# Which ion has the average of 13 millihartree?

A model crystal has one point ion of unit charge per cubic cell, in a uniform neutralizing background. The energy zero is set so that an electron's potential energy averages to zero over the cell. Each ion is now smeared into a smooth ball of radius $R$, with density proportional to $(1-r^2/R^2)^n$ and the same total charge. This adds a potential $w_n(r)$ inside the ball, drawn here for three values of $n$, with $\Omega$ the cell volume.

After smearing, one of the three crystals has a cell-averaged potential of about 13 millihartree. Which one? Estimate the averages of the other two as well.

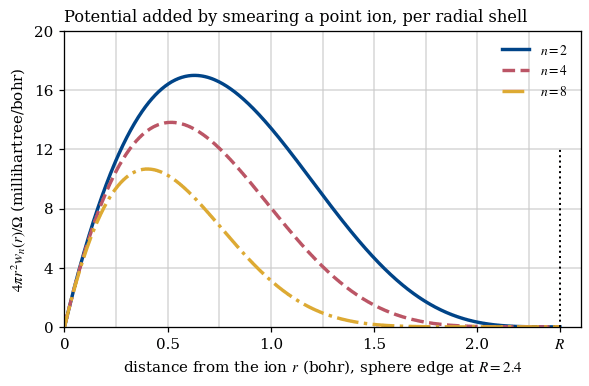

**Line of reasoning**

The plotted quantity is the contribution of each radial shell to the cell average of $w_n$. Since the average was zero before smearing, the area under a curve is the new average.

The grid supplies the unit of area. One rectangle is 0.25 bohr wide and 4 millihartree/bohr high, so it is worth exactly 1 millihartree. To count with part-filled rectangles, read the curve's height at the middle of each column, add the heights and divide by 4.

For the dashed curve the heights add up to about 52, which gives 13 millihartree. The answer is $n=4$.

Your other two counts can be checked against each other: the exact area is proportional to $1/(2n+5)$, so the solid curve should enclose $21/9\approx2.3$ times the area of the dash-dotted one. Their peak heights differ by a factor of only about 1.6. The rest comes from width, as the solid curve also reaches farther out.

Now look at the sphere edge. All three curves have come down to zero there, and nothing is added beyond it. The potential between the ions is therefore identical in the three crystals, while the cell average changes with $n$. That average, which a plane-wave expansion stores as its zero-wavevector coefficient, can't serve as the mean potential between the ions.